\section*{Interface spin-orbit coefficients from two dots with different valley phases}

The spin resonances of one silicon dot measure a single projection of the intervalley spin-orbit coefficient. Two dots with a known difference of valley phases supply two projections. This page infers the magnitude and relative phase of the coefficient from them and propagates the errors.

\subsection*{Model and conventions}

The axes $x,y,z$ lie along [100], [010], [001], and the electron charge is $-e$. Each dot has the valley states
\begin{equation}
|\pm\rangle=\frac{|{+k_0}\rangle\pm e^{i\phi_v}|{-k_0}\rangle}{\sqrt2},
\end{equation}
with $\phi_v$ defined so that $|+\rangle$ is the lower one. In the basis $|{+k_0}\rangle,|{-k_0}\rangle$ we take an interface term of Dresselhaus form,
\begin{equation}
H_{\rm so}=\hat\beta\,(k_x\sigma_x-k_y\sigma_y),\qquad
\hat\beta=\begin{pmatrix}\beta_0&be^{-i\phi_1}\\ be^{i\phi_1}&\beta_0\end{pmatrix},
\end{equation}
where $\beta_0$ is real and $b=|\beta_1|$. The dots $j=L,R$ are assumed to share $\beta_0$, $b$, $\phi_1$ and the vertical envelope. Their spin-independent intervalley potentials differ, giving valley phases $\phi_L$ and $\phi_R$. We keep the lowest vertical subband, take separable envelopes and nondegenerate spin-valley levels in each dot, and work to first order in $H_{\rm so}$ and in the tunnel coupling.

With $\theta_j=\phi_j-\phi_1$, the off-diagonal entries contribute $\pm b(e^{i\theta_j}+e^{-i\theta_j})/2$ to the expectation value of $\hat\beta$, so
\begin{equation}\label{eq:beta}
\beta_{j\pm}=\beta_0\pm b\cos\theta_j .
\end{equation}
The two valleys have opposite signs when $b|\cos\theta_j|>|\beta_0|$. Thus $b>|\beta_0|$ is necessary for a reversal but not sufficient.

\subsection*{Observables}

Put $z=0$ at the mean height of the electron, and let $H_{\rm so}$ act at the interface plane $z=d$. For an in-plane field choose $\mathbf A=(B_yz,-B_xz,0)$, with $\mathbf k=-i\nabla+e\mathbf A/\hbar$. Since $\langle z\rangle=0$, the lateral ground state is real and has zero mean canonical momentum. Evaluating $\mathbf A$ at the interface gives
\begin{equation}
H_{j\pm}=\tfrac12g_0\mu_B\,\mathbf B\cdot\boldsymbol\sigma
+\frac{ed}{\hbar}\beta_{j\pm}(B_y\sigma_x+B_x\sigma_y).
\end{equation}
We take $g_0$ positive and isotropic in the plane, with the first term larger than the second. For $\mathbf B$ along $[110]$ the second term adds $2edB\beta_{j\pm}/\hbar$ to the spin splitting; along $[1\bar10]$ it subtracts the same amount. The resonance frequencies therefore differ by
\begin{equation}\label{eq:D}
D_{j\pm}=f_{[110]}-f_{[1\bar10]}=K\beta_{j\pm},\qquad K=\frac{4edB}{\hbar h}.
\end{equation}

Let tunnelling, of amplitude $t>0$, conserve spin and the index $\pm k_0$. With $\Delta=\phi_R-\phi_L$, the overlaps of the left $|+\rangle$ state with the right $|\pm\rangle$ states are $(1\pm e^{-i\Delta})/2$. The corresponding anticrossing gaps, expressed as frequencies, obey
\begin{equation}\label{eq:G}
hG_+=2t\,|\cos(\Delta/2)|,\qquad hG_-=2t\,|\sin(\Delta/2)|.
\end{equation}

\subsection*{Data}

The following values were made for this exercise, at $B=1$ T.

\begin{center}
\begin{tabular}{lcc}
Dot & $D_{j+}$ (MHz) & $D_{j-}$ (MHz)\\ \hline
$L$ & $183$ & $-93$\\
$R$ & $68$ & $19$
\end{tabular}
\end{center}

The gaps are $G_+=4.2$ GHz and $G_-=2.4$ GHz. All errors are independent, with standard deviation $u_D=2$ MHz for each $D$ and $u_G=0.1$ GHz for each gap. An assumed distance $d=2$ nm sets the model's scale, $K=293.9$ MHz/(meV\,\AA). The problem is to find $\beta_0$, $b$, $\theta_L$ and $\theta_R$.

\subsection*{Inversion}

Least squares applied to Eqs.~\eqref{eq:beta} and \eqref{eq:D} gives the intravalley part and the projections $c_j=b\cos\theta_j$:
\begin{equation}
\beta_0=\frac{D_{L+}+D_{L-}+D_{R+}+D_{R-}}{4K},\qquad
c_j=\frac{D_{j+}-D_{j-}}{2K}.
\end{equation}
Here $c_L=0.470$ and $c_R=0.083$ meV\,\AA. Reversing the signs of both $\theta_j$ leaves all data unchanged, so we choose $0<\Delta<\pi$. Equation~\eqref{eq:G} then gives $\Delta=2\arctan(G_-/G_+)$. Expanding $c_R=b\cos(\theta_L+\Delta)$ yields
\begin{equation}
s\equiv b\sin\theta_L=\frac{c_L\cos\Delta-c_R}{\sin\Delta},\qquad
b=\sqrt{c_L^2+s^2},\qquad \theta_L=\arg(c_L+is).
\end{equation}
At $\sin\Delta=0$ the projections would be dependent, leaving just the bound $b\ge|c_L|$.

Six data and five parameters, including $t$, leave one check: $D_{j+}+D_{j-}$ must agree between the dots. The sums differ by $3$ MHz, within the standard error $2u_D=4$ MHz. This tests the common $\beta_0$; the common $b$ and $\phi_1$ remain premises.

\subsection*{Error propagation}

The estimates $\beta_0,c_L,c_R$ are orthogonal combinations of data with equal errors, so they are uncorrelated. Their standard errors, and that of $\Delta$ from differentiating the arctangent, are
\begin{equation}
u_{\beta_0}=\frac{u_D}{2K},\qquad u_c=\frac{u_D}{\sqrt2K},\qquad
u_\Delta=\frac{2u_G}{\sqrt{G_+^2+G_-^2}}.
\end{equation}
To first order, $\delta c_j=\cos\theta_j\,\delta b-b\sin\theta_j\,\delta\theta_j$, with $\delta\theta_R=\delta\theta_L+\delta\Delta$. Solving this pair gives
\begin{align}
\sin\Delta\;\delta b&=\sin\theta_R\,\delta c_L-\sin\theta_L\,\delta c_R-b\sin\theta_L\sin\theta_R\,\delta\Delta,\\
b\sin\Delta\;\delta\theta_L&=\cos\theta_R\,\delta c_L-\cos\theta_L\,\delta c_R-b\cos\theta_L\sin\theta_R\,\delta\Delta.
\end{align}
The independent contributions add in quadrature:
\begin{align}
u_b^2&=\frac{(\sin^2\theta_L+\sin^2\theta_R)\,u_c^2+b^2\sin^2\theta_L\sin^2\theta_R\,u_\Delta^2}{\sin^2\Delta},\\
u_{\theta_L}^2&=\frac{(\cos^2\theta_L+\cos^2\theta_R)\,u_c^2/b^2+\cos^2\theta_L\sin^2\theta_R\,u_\Delta^2}{\sin^2\Delta}.
\end{align}
Exchanging $L$ and $R$ gives $u_{\theta_R}^2$.

\subsection*{Result}

\begin{align}
\beta_0&=(0.151\pm0.003)\ \text{meV\,\AA},\\
b&=(0.503\pm0.010)\ \text{meV\,\AA},\\
\Delta&=(59.5\pm2.4)^\circ,\\
\theta_L&=(21.0\pm2.6)^\circ,\\
\theta_R&=(80.5\pm0.6)^\circ.
\end{align}
The gaps contribute $0.0085$ meV\,\AA\ to $u_b$, more than the $0.0059$ meV\,\AA\ from the resonances. Both $\beta_0$ and $b$ scale as $1/d$, whereas the phases and the ratio $b/\beta_0=3.3$ are independent of the assumed distance.

The sign reverses between valleys when $\theta_j$ lies within $\arccos(|\beta_0|/b)=73^\circ$ of $0^\circ$ or $180^\circ$. The left dot lies inside this window. The right dot lies outside it and has the same sign in both valleys, although the two dots share the same dominant intervalley coefficient.

How far is each dot from gaining or losing the sign reversal? The plot shows $\beta_\pm=\beta_0\pm b\cos\theta$ against $\theta=\phi_v-\phi_1$ at the fitted $\beta_0=0.151$ and $b=0.503$ meV\,\AA, with the data $D_{j\pm}/K$ placed at the inferred phases. Both curves are positive only between $73^\circ$ and $107^\circ$: the right dot lies about $8^\circ$ above the lower limit, while the left dot lies about $52^\circ$ below it.

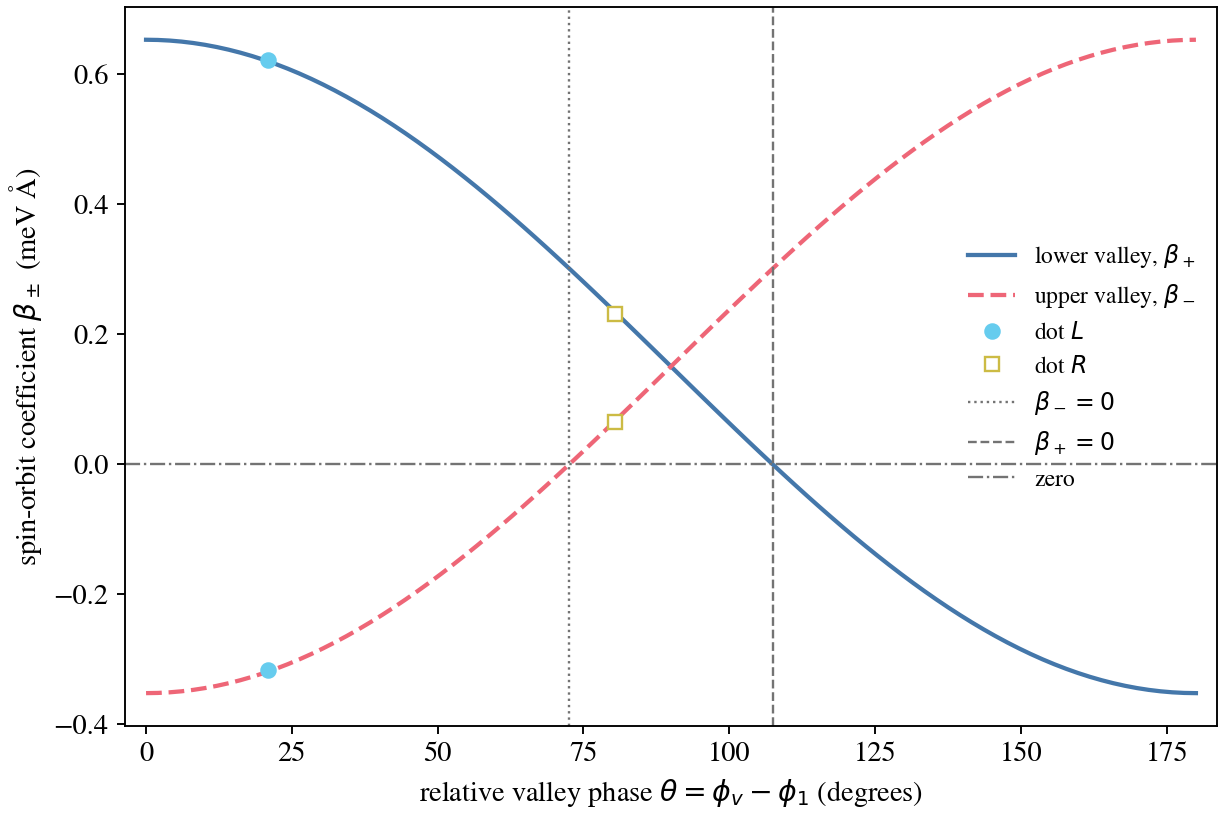

